# Random backscatter in a single-mode silicon wire: the localisation law, derived twice

## Model and claim

I take a lossless single-mode guide of length $L$, with power transmittance $T$ and reflectance $R=1-T$. Time dependence is $e^{-i\omega t}$. The forward and backward fields are $a(z)e^{i\beta z}$ and $b(z)e^{-i\beta z}$, normalised so that $|a|^2$ and $|b|^2$ are powers. Roughness couples them:

$$\frac{da}{dz}=i\kappa b,\qquad \frac{db}{dz}=-i\kappa^* a,\qquad \kappa(z)=K(z)e^{-2i\beta z}.$$

These equations conserve $|a|^2-|b|^2$. The coupling $K$ is real, zero-mean Gaussian white noise with $\langle K(z)K(z')\rangle=r\,\delta(z-z')$. To first order in $\kappa$ the reflected amplitude is $i\int_0^L\kappa^*dz$, so the mean reflected power is $rL$. Thus $r$ is the mean reflected power per unit length. Angle brackets denote an average over independently drawn guides.

"Weak" means the limit $r/\beta\to0$ at fixed $rL$. For a slice of length $\delta$ I write $w=\int\kappa\,dz$. Then $\langle|w|^2\rangle=r\delta$, while

$$\frac{|\langle w^2\rangle|}{\langle|w|^2\rangle}=\frac{|\sin 2\beta\delta|}{2\beta\delta}\le\frac1{2\beta\delta}.$$

I choose $1/\beta\ll\delta\ll1/r$. In the limit, $w$ is a circular complex Gaussian: its phase is uniform and independent of its modulus, and different slices are independent.

With $s=rL$, $E=-\ln T$ and $V=\mathrm{Var}(\ln T)$, the claims are:

- coherent multiple scattering: $\langle\ln T\rangle=-s$ for every $s$;
- incoherent power transport: $T_{\rm inc}=1/(1+s)$;
- long guides: $V/(2s)\to1$ as $s\to\infty$.

## Route 1: diffusion of the inverse transmittance

I start at the output end, where $a=1$ and $b=0$, and add slices towards the input. The input power is then $|a|^2=1/T$. I set

$$\rho=|b|^2=\frac{R}{T},\qquad |a|^2=1+\rho .$$

Across one slice, going backwards in $z$, I replace $\kappa$ by its slice average. This is the smooth-noise (Stratonovich) reading of white noise. The matrix exponential gives

$$a'=a\cosh|w|-i\frac{w}{|w|}\,b\sinh|w| .$$

Squaring and expanding,

$$\Delta\rho=2\,\mathrm{Im}(w a^*b)+|w|^2(1+2\rho)+O(|w|^3).$$

The phase average removes the odd orders, so to first order in $\delta$

$$\langle\Delta\rho\rangle=r\delta(1+2\rho),\qquad \langle(\Delta\rho)^2\rangle=2r\delta\,\rho(1+\rho).$$

For a smooth function $f(\rho)$ with finite averages this yields

$$\frac{d\langle f\rangle}{ds}=\langle Gf\rangle,\qquad Gf=\frac{d}{d\rho}\left[\rho(1+\rho)\frac{df}{d\rho}\right].$$

**Mean.** With $f=E=\ln(1+\rho)$, the bracket is $\rho$ and $GE=1$. Since $E=0$ at $s=0$,

$$\langle\ln T\rangle=-s .$$

**Variance.** With $f=E^2$, the bracket is $2\rho E$, and

$$GE^2=2E+\frac{2\rho}{1+\rho}=2E+2R .$$

Subtracting $d(s^2)/ds=2s$ leaves $dV/ds=2\langle R\rangle=2-2\langle T\rangle$.

To integrate $\langle T\rangle$ I use the dilogarithm $\mathrm{Li}_2(R)=\sum_{n\ge1}R^n/n^2$. Its derivative with respect to $\rho$ is $E/[\rho(1+\rho)]$, so $G\,\mathrm{Li}_2(R)=dE/d\rho=T$. Therefore

$$V=2s-2\langle\mathrm{Li}_2(R)\rangle .$$

Because $0\le\mathrm{Li}_2(R)\le\pi^2/6$,

$$2s-\frac{\pi^2}{3}\le V\le2s ,$$

and $V/(2s)\to1$ follows.

**Incoherent counterpart.** Here I discard the amplitudes and balance powers $P_+$ and $P_-$:

$$\frac{dP_+}{dz}=\frac{dP_-}{dz}=-r(P_+-P_-).$$

The net flux $P_+-P_-$ is constant. For unit input and $P_-(L)=0$ it equals $T_{\rm inc}$. Integrating $P_+$ gives $T_{\rm inc}=1-rLT_{\rm inc}$, hence $T_{\rm inc}=1/(1+s)$.

## Route 2: joining finite segments

This time I use no diffusion equation. Two segments with transmittances $T_1,T_2$ and reflectances $R_1,R_2$ form a cavity. Summing the amplitudes of all round trips gives

$$T_{12}=\frac{T_1T_2}{\left|1-\sqrt{R_1R_2}\,e^{i\varphi}\right|^2}.$$

Multiplying $\kappa$ in the second segment by a constant phase factor rotates its reflection phase and leaves its powers unchanged. The statistics are invariant under this rotation, so $\varphi$ is uniform and independent of $T_1$ and $T_2$.

**Mean.** For $0\le q<1$,

$$\ln|1-qe^{i\varphi}|^2=-2\sum_{n\ge1}\frac{q^n\cos n\varphi}{n},$$

whose phase average is zero. Hence $\langle\ln T_{12}\rangle=\langle\ln T_1\rangle+\langle\ln T_2\rangle$. I cut the guide into $N$ equal segments of length $\delta=L/N$. For weak backscatter a short segment has $\langle E\rangle=r\delta+o(\delta)$ and $\langle E^2\rangle=o(\delta)$. Adding $N$ such means and letting $N\to\infty$ gives $\langle\ln T\rangle=-rL$.

**Variance.** The interference term has zero mean at fixed $T_1,T_2$, so it is uncorrelated with $\ln T_1+\ln T_2$. Squaring the series and averaging over $\varphi$ gives

$$V_{12}=V_1+V_2+2\langle\mathrm{Li}_2(R_1R_2)\rangle .$$

Let the second segment be short. Then $V_2=o(\delta)$. From $E-E^2/2\le R\le E$ I get $\langle R_2\rangle=r\delta+o(\delta)$. The terms of $\mathrm{Li}_2$ beyond the first are bounded by $(R_1R_2)^2$ and contribute $o(\delta)$. So

$$\frac{dV}{ds}=2\langle R\rangle .$$

Now I bound $\langle R\rangle$. Averaging $T_{12}$ over $\varphi$ gives $T_1T_2/(1-R_1R_2)$, which is

$$T_1-\frac{T_1^2R_2}{1-R_1R_2}\le T_1-T_1^2R_2 .$$

Thus $d\langle T\rangle/ds\le-\langle T^2\rangle\le-\langle T\rangle^2$, and integration gives $\langle T\rangle\le1/(1+s)$. Jensen's inequality gives $\langle T\rangle\ge e^{\langle\ln T\rangle}=e^{-s}$. Inserting both bounds in $dV/ds=2-2\langle T\rangle$ and integrating from zero,

$$2\left[s-\ln(1+s)\right]\le V\le2\left[s-1+e^{-s}\right].$$

Division by $2s$ sends both sides to 1 as $s\to\infty$. As $s\to0$, both sides become $s^2$ to leading order.

Division by $2s$ gives the two curves plotted here against $s=rL$, the only parameter in the bounds. Both rise from near zero towards the long-guide limit 1, the lower bound more slowly. At $s=$ 10 they confine $V/(2s)$ to the range from 0.760 to 0.900.

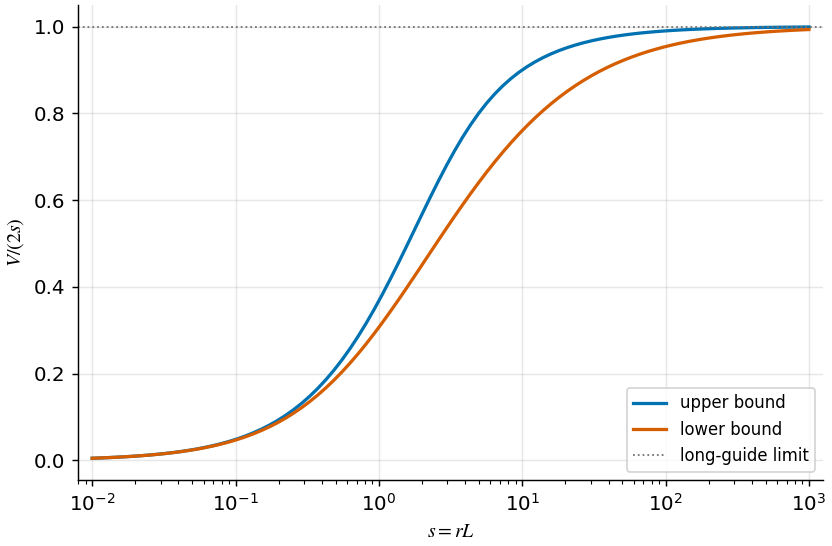

**Incoherent counterpart.** Adding the powers of successive round trips gives

$$T_{12}=T_1T_2\sum_{n\ge0}(R_1R_2)^n=\frac{T_1T_2}{1-R_1R_2},\qquad
\frac{1-T_{12}}{T_{12}}=\frac{R_1}{T_1}+\frac{R_2}{T_2}.$$

The ratio $R/T$ is additive. With reflectance $r\delta$ per short segment, its total tends to $rL$, so again $T_{\rm inc}=1/(1+s)$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Common premises | one mode each way, no loss, independent segments | the same |
| Phase | uniform phase of each slice's $w$ | uniform relative phase at each junction |
| Disorder | Gaussian white noise in the limit $r/\beta\to0$ | short segments with $\langle E\rangle=r\delta+o(\delta)$ and $\langle E^2\rangle=o(\delta)$ |
| Mathematical step | diffusion limit for $\rho$ | additivity under joining |

The incoherent results replace amplitude addition by power addition at every scattering event. That replacement separates $1/(1+s)$ from the coherent law.

## A model wire with $rL\ll1$

For a model silicon wire I assume $r=$ 0.01 cm⁻¹ and an effective index of 2.4. The length is 2 cm and the vacuum wavelength 1.55 µm. Then $rL=$ 0.0200 and $r/\beta=$ 1.0 × 10⁻⁷. A slice of 100 µm has $1/(2\beta\delta)=$ 5.1 × 10⁻⁴ and $r\delta=$ 1.0 × 10⁻⁴, so both slice conditions hold.

| $rL$ | $e^{\langle\ln T\rangle}$ | $T_{\rm inc}$ | lower bound on $V$ | upper bound on $V$ |
|---|---|---|---|---|
| 0.0200 | 0.98020 | 0.98039 | 3.947 × 10⁻⁴ | 3.973 × 10⁻⁴ |
| 1 | 0.368 | 0.500 | 0.614 | 0.736 |
| 10 | 4.54 × 10⁻⁵ | 0.0909 | 15.2 | 18.0 |

In the model wire the mean backscatter loss is $10\,rL/\ln10=$ 0.0869 dB. The coherent and incoherent values of $\ln T$ differ by $s-\ln(1+s)=$ 1.97 × 10⁻⁴, which is $s^2/2$ to leading order.

The spread needs its own short-guide law. The bounds put the standard deviation of $\ln T$ between 0.9934 and 0.9967 times $rL$: it nearly equals the mean extinction. Using the long-guide form $\sqrt{2rL}$ here would give 0.200, which is 10 times $rL$. The length at which $rL=1$ is $1/r=$ 1 m in this model.